# RPA correlation energy of a $g$-component electron gas: limits and scaling

**Premises.** Three dimensions, ground state, neutralising background. The $g$ spin–valley components are equally filled, share one isotropic mass $m^*$, and repel by the same $e^2/(4\pi\varepsilon_0\varepsilon r)$. Interactions conserve the component label. Energies are per electron.

## Dimensional analysis

Units: $a^*=4\pi\varepsilon_0\varepsilon\hbar^2/(m^*e^2)$ and $E^*=\hbar^2/(m^*a^{*2})$. With $n$ the total density,

$$\frac{4\pi}{3}(r_sa^*)^3=\frac1n,\qquad k_Fa^*=\Big(\frac{9\pi}{2g}\Big)^{1/3}\frac1{r_s}.$$

So $\epsilon_c/E^*$ depends on $r_s$ and $g$. RPA reduces this further. Put $q=k_FQ$ and $\omega=\hbar k_F^2Qu/m^*$ on the imaginary axis. Each component contributes the same Lindhard function, normalised to $R(0,0)=1$:

$$R=\frac12\Big[1+\frac{1+u^2-Q^2/4}{Q}\,\mathrm{artanh}\frac{Q}{1+u^2+Q^2/4}-u\Big(\arctan\frac{1+Q/2}{u}+\arctan\frac{1-Q/2}{u}\Big)\Big].$$

The ring sum becomes

$$\frac{\epsilon_c}{E^*}=\frac{6g}{\pi^3}\Phi(\lambda),\qquad \lambda=\frac{2g}{\pi k_Fa^*}=\frac2\pi\Big(\frac{2}{9\pi}\Big)^{1/3}g^{4/3}r_s,$$

$$\Phi=\frac1{\lambda^2}\int_0^\infty\!dQ\,Q^3\!\int_0^\infty\!du\Big[\ln\Big(1+\frac{\lambda R}{Q^2}\Big)-\frac{\lambda R}{Q^2}\Big].$$

Equal $\lambda$ means equal $g^{4/3}r_s$. Hence, in units of $E^*$,

$$\boxed{\epsilon_c(r_s;g)=\frac g2\,\epsilon_c\big(r_s(g/2)^{4/3};2\big)}$$

Full polarisation of a one-valley gas is $g=1$:
$\epsilon_c(r_s,\zeta{=}1)=\frac12\epsilon_c(r_s/2^{4/3},\zeta{=}0)$.

## Small $\lambda$: high density

Let $R_0=R(0,u)=1-u\arctan(1/u)$ and $J(Q)=\int_0^\infty R^2du$. Then $J(0)=\frac\pi3(1-\ln2)$. Split at $\sqrt\lambda\ll Q_0\ll1$: use $R_0$ below, second order in $\lambda$ above. The cut-off cancels:

$$\Phi=\frac{J(0)}4\ln\lambda+C+o(1),$$

$$C=-\frac{J(0)}8+\frac14\int_0^\infty\!R_0^2\ln R_0\,du-\frac12\int_0^1\!\frac{dQ}{Q}\big[J(Q)-J(0)+J(1/Q)\big].$$

Numerically $C=$ −0.151. The leading energy is $g\,\frac{1-\ln2}{2\pi^2}\ln r_s$, proportional to $g$.

## Large $\lambda$: low density or many components

The weight moves to $Q,u\sim\lambda^{1/4}$, where $R\simeq\frac13(Q^2/4+u^2)^{-1}$. The frequency integral is elementary and leaves

$$\Phi_0=-\kappa\lambda^{-3/4},\quad \kappa=\frac{2^{3/2}\pi K}{3^{5/4}},\quad K=\int_0^\infty\!\frac{ds}{2(s^2+\sqrt{1+s^4})^2}=\frac{2\,\Gamma(3/4)^2}{5\sqrt\pi}.$$

Correction: in the subtracted linear term, $\int_0^\infty R\,du$ is $\pi/(3Q)$ for $Q\ge2$, but $\pi/4-\pi Q^2/48$ for $Q<2$. The difference adds $\pi/(4\lambda)$ to $\Phi$. In the logarithm, the next term of $R$ is smaller by $Q^{-2}\sim\lambda^{-1/2}$ and enters $\Phi$ at order $\lambda^{-5/4}$. Thus

$$\frac{\epsilon_c}{E^*}\simeq-\frac{2^{3/2}3^{1/4}K}{\pi}r_s^{-3/4}+\frac{3}{4\pi}\Big(\frac{9\pi}{2g}\Big)^{1/3}\frac1{r_s}.$$

- The first term, with coefficient −0.402, does not contain $g$.
- The second is minus the exchange energy.
- The ratio $\epsilon_c(\zeta{=}1)/\epsilon_c(\zeta{=}0)$ at fixed $r_s$ runs from $1/2$ ($r_s\to0$) to $1$ ($r_s\to\infty$).

## Crossovers

Define each edge by equality of leading term and correction.

- High-density side: $\lambda_h=e^{4C/J(0)}=$ 0.153.
- Low-density side: $\lambda_l=(\pi/4\kappa)^4=$ 1.12.

At fixed $\lambda$, $r_s\propto g^{-4/3}$. For $g=2$ the edges are $r_s=$ 0.231 and 1.70; for $g=12$ they are 0.0212 and 0.155.

The ratio $\epsilon_c/|\epsilon_x|=4\lambda\Phi/\pi$ of the correlation energy to the magnitude of the exchange energy is plotted against $\lambda$, which covers every $g$ at once; points give the full integral, curves the two limiting forms, and vertical lines the edges $\lambda_h$ and $\lambda_l$. The points follow the high-density form at small $\lambda$ and depart from it clearly above $\lambda_l$. There they lie below the two-term low-density form, with a gap that narrows as $\lambda$ grows.

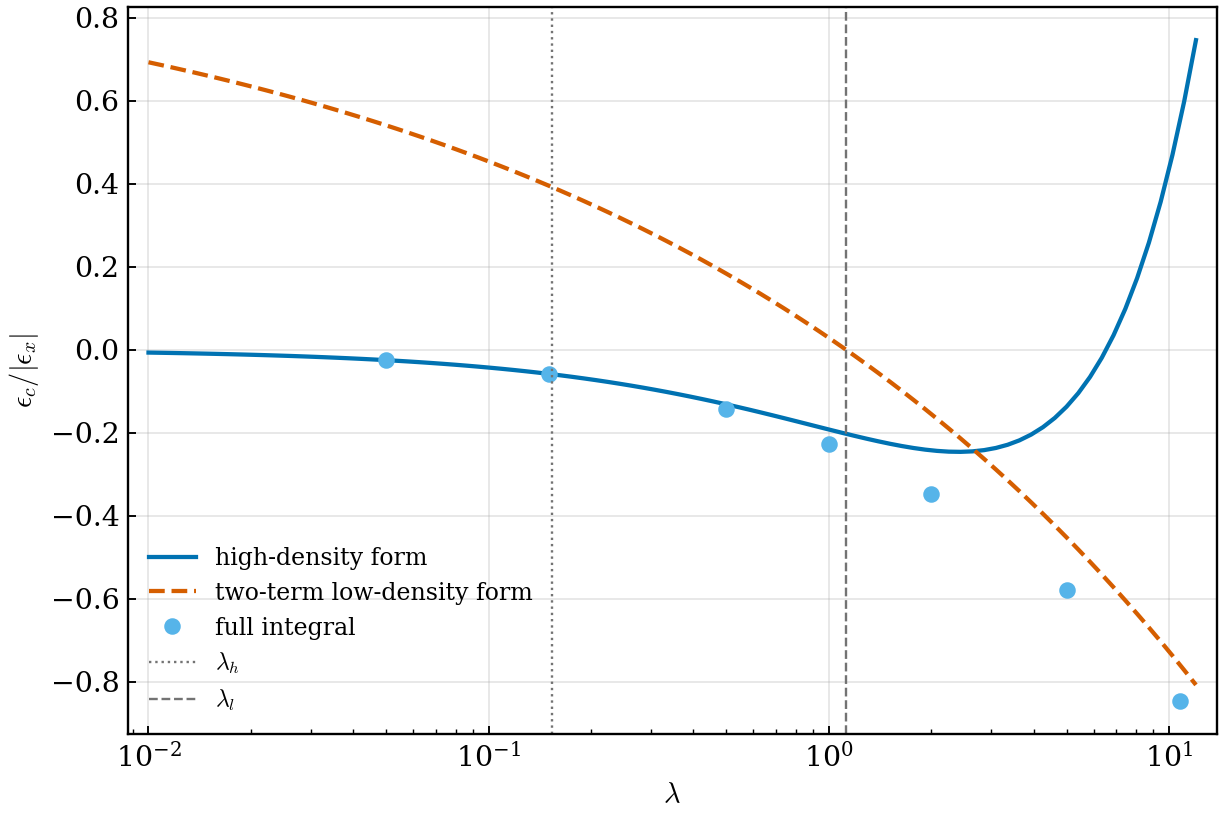

## Six-valley n-type silicon model

Six valleys and two spins give $g=12$. Take $\varepsilon=$ 11.7 (compiled value, Ioffe Institute, 300 K) and an assumed isotropic mass of 0.32 $m_e$. Then $a^*=$ 1.93 nm and $E^*=$ 63.6 meV.

| $n$ (cm⁻³) | $r_s$ | $\lambda$ | $\epsilon_c$, full integral (meV) | two-term low-density form (meV) |
|---|---|---|---|---|
| 10¹⁸ | 3.21 | 23.2 | −5.97 | −5.66 |
| 10¹⁹ | 1.49 | 10.8 | −9.13 | −8.18 |
| 10²⁰ | 0.691 | 5.00 | −13.4 | −10.5 |

All three densities have $\lambda>\lambda_l$. The middle row maps onto a two-component gas at $r_s=$ 16.2, whose energy in units of $E^*$ is multiplied by 6.